\section*{Self-cooling and dose droop of an evaporating bubbler}

\subsection*{Problem}

Nitrogen passes at 0.5 slm through liquid BBr\(_3\) in a quartz bubbler that stands in a thermostatted bath. Evaporation cools the liquid, and the cooler liquid delivers less vapour. The bubbler is treated as a model whose liquid and thermal parameters are assumed, so the numerical results belong to this model.

\textbf{Conditions.}
\begin{itemize}
\item The unit slm means one litre per minute, referred to 273.15 K and 101.325 kPa.
\item The total pressure in the bubbler is \(P=\) 100 kPa.
\item The bath temperature is \(T_b=\) 293 K. The liquid starts at \(T_b\), and the nitrogen enters at the bath temperature.
\item The predeposition step lasts \(t_p=\) 1200 s.
\end{itemize}

\textbf{Assumed parameters.}
\begin{itemize}
\item The vapour pressure at \(T_b\) is \(p_b=\) 6 kPa.
\item The molar heat of vaporisation is \(L=\) 35 kJ/mol, independent of temperature.
\item The heat conductance between liquid and bath is \(H=\) 0.5 W/K. It includes the sensible heat that the nitrogen brings in.
\item The heat capacity of the liquid and of the quartz parts at its temperature is \(C=\) 300 J/K.
\end{itemize}

Find (a) the steady cooling of the liquid, (b) the fractional fall of the delivery rate, (c) the fraction of the dose lost during the step, and (d) the bath temperature that restores the isothermal delivery in the steady state. Here the dose is the amount of BBr\(_3\) that leaves the bubbler.

\subsection*{Solution: the formulas}

Let \(n(T)\) be the molar delivery rate at liquid temperature \(T\), and let \(n_0=n(T_b)\) and \(b=(d\ln n/dT)_{T_b}\). To first order in the cooling \(\theta=T_b-T\), the steady cooling \(\Delta T\) and the fractional fall \(f\) of the delivery rate are
\begin{equation}
\Delta T=\frac{L n_0}{H+L n_0 b},\qquad
f=b\,\Delta T=\frac{L n_0 b}{H+L n_0 b}.
\label{eq:steady}
\end{equation}
The fraction of the dose lost in a step of length \(t_p\) that starts with the liquid at \(T_b\) is
\begin{equation}
S=f\left[1-\frac{\tau}{t_p}\left(1-e^{-t_p/\tau}\right)\right],\qquad
\tau=\frac{C}{H+L n_0 b}.
\label{eq:dose}
\end{equation}

\subsection*{Proof}

\textbf{Premises.} The gas is ideal and leaves saturated at the liquid temperature. The liquid has a uniform temperature and dissolves no nitrogen. Its molar volume is neglected against that of the vapour, and the effect of the total pressure on the vapour pressure is left out. \(H\), \(C\) and the nitrogen flow are constant during the step.

\textbf{Delivery rate.} Let \(F\) be the molar flow of nitrogen and \(p(T)<P\) the vapour pressure. The vapour's mole fraction at the outlet is \(n/(n+F)=p/P\), so
\begin{equation}
n(T)=F\,\frac{p(T)}{P-p(T)}.
\label{eq:delivery}
\end{equation}
The Clausius--Clapeyron equation gives \(d\ln p/dT=L/(RT^2)\) under these premises. With constant \(L\) it integrates to
\begin{equation}
p(T)=p_b\exp\left[-\frac{L}{R}\left(\frac1T-\frac1{T_b}\right)\right].
\label{eq:vapour}
\end{equation}
The logarithmic derivative of (\ref{eq:delivery}) is \(p'/p+p'/(P-p)=(p'/p)\,P/(P-p)\), and therefore
\begin{equation}
b=\frac{L}{R T_b^2}\,\frac{P}{P-p_b}.
\label{eq:b}
\end{equation}

\textbf{Heat balance.} Evaporation removes the heat \(Ln\) per unit time, and the bath and the entering nitrogen supply \(H\theta\). Hence
\begin{equation}
C\,\frac{d\theta}{dt}=L\,n(T_b-\theta)-H\theta .
\label{eq:balance}
\end{equation}
To first order, \(n(T_b-\theta)=n_0(1-b\theta)\), which turns (\ref{eq:balance}) into
\begin{equation}
C\,\frac{d\theta}{dt}=L n_0-(H+L n_0 b)\,\theta .
\label{eq:linear}
\end{equation}
Setting the left side to zero gives \(\Delta T\), and the fractional fall is \(b\,\Delta T\). This proves (\ref{eq:steady}).

\textbf{Dose.} With \(\theta(0)=0\), equation (\ref{eq:linear}) has the solution \(\theta=\Delta T(1-e^{-t/\tau})\). The fraction lost is the time average of \(b\theta\) over the step:
\begin{equation}
S=\frac{1}{t_p}\int_0^{t_p} f\left(1-e^{-t/\tau}\right)dt .
\end{equation}
The integral gives (\ref{eq:dose}).

\textbf{Sign of the linearisation error.} Differentiating (\ref{eq:delivery}) twice gives
\begin{equation}
\frac{n''}{n}=\beta\left(\beta-\frac2T+\frac{p'}{P-p}\right),\qquad
\beta=\frac{L}{RT^2}\,\frac{P}{P-p}.
\end{equation}
Since \(\beta>L/(RT^2)\), this is positive whenever \(L>2RT\). The data satisfy \(L>2RT_b\), so \(n(T)\) is convex for all \(T\le T_b\) and lies above its tangent at \(T_b\). At \(\theta=\Delta T\) evaporation then removes more heat than \(H\theta\) supplies, and the steady state of (\ref{eq:balance}) lies at a larger cooling. There \(n/n_0=H\theta/(Ln_0)\), so the delivery is also larger than the linear estimate. Equation (\ref{eq:steady}) thus underestimates the cooling and overestimates the fall in delivery.

\subsection*{Numbers}

\textbf{Isothermal delivery.} The ideal gas law at the reference conditions converts the volume flow to
\begin{equation}
F=\frac{(101.325\ \mathrm{kPa})(0.5\ \mathrm{L/min})}{R\,(273.15\ \mathrm{K})}
=372\ \mu\mathrm{mol/s}.
\end{equation}
Equation (\ref{eq:delivery}) then gives
\begin{equation}
n_0=(372\ \mu\mathrm{mol/s})\,
\frac{6\ \mathrm{kPa}}{100\ \mathrm{kPa}-6\ \mathrm{kPa}}
=23.7\ \mu\mathrm{mol/s}.
\end{equation}
The evaporation at \(T_b\) takes up \(L n_0=\) 0.831 W. From (\ref{eq:b}),
\begin{equation}
b=\frac{35\ \mathrm{kJ/mol}}{R\,(293\ \mathrm{K})^2}\,
\frac{100\ \mathrm{kPa}}{100\ \mathrm{kPa}-6\ \mathrm{kPa}}
=0.0522\ \mathrm{K}^{-1}.
\end{equation}

\textbf{(a) Steady cooling.}
\begin{equation}
\Delta T=\frac{0.831\ \mathrm{W}}
{0.5\ \mathrm{W/K}+(0.831\ \mathrm{W})(0.0522\ \mathrm{K}^{-1})}
=1.529\ \mathrm{K}.
\end{equation}

\textbf{(b) Fall of the delivery rate.}
\begin{equation}
f=(0.0522\ \mathrm{K}^{-1})(1.529\ \mathrm{K})
=7.97\,\%.
\end{equation}
The numerical steady state of (\ref{eq:balance}), with the full \(n(T)\), has a cooling of 1.533 K and a fall of 7.71 \%. Both values deviate from the linear ones in the directions proved above.

\textbf{(c) Lost dose.} The time constant is
\begin{equation}
\tau=\frac{300\ \mathrm{J/K}}{0.543\ \mathrm{W/K}}
=552\ \mathrm{s}.
\end{equation}
With \(t_p=\) 1200 s, equation (\ref{eq:dose}) gives \(S=\) 4.72 \%. The isothermal dose would be \(n_0t_p=\) 28.5 mmol, and the delivered dose is \((1-S)n_0t_p=\) 27.1 mmol. A second step that starts in the steady state loses the full fraction \(f\), so under the same settings it delivers less than the first.

The nitrogen flow is varied in the plot, which shows the steady fall of the delivery rate, from the linear formula and with the full \(n(T)\), and the lost dose \(S\) from (\ref{eq:dose}); the held values are \(T_b=\) 293 K, \(P=\) 100 kPa, \(t_p=\) 1200 s and the assumed parameters above. All three fractions grow with the flow, and the linear estimate of the fall rises further and further above the full result. The lost dose stays below the steady fall, because the step starts with the liquid at \(T_b\).

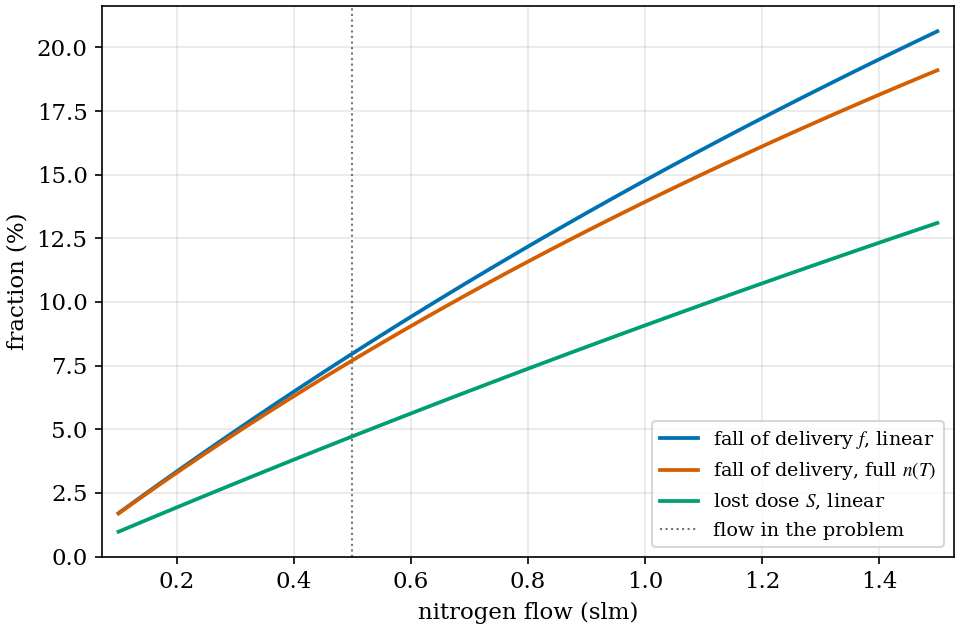

\textbf{(d) Restoring the delivery.} The rate \(n_0\) requires the liquid to be at \(T_b\). The bath and the entering nitrogen must then be warmer by \(\delta\), where \(H\delta=Ln_0\):
\begin{equation}
\delta=\frac{L n_0}{H}
=\frac{0.831\ \mathrm{W}}{0.5\ \mathrm{W/K}}
=1.66\ \mathrm{K}.
\end{equation}
The required bath temperature is 294.66 K. This step uses no linearisation. The offset exceeds \(\Delta T\) by the factor \(1+Ln_0b/H\), because the restored delivery also restores the full evaporative heat load.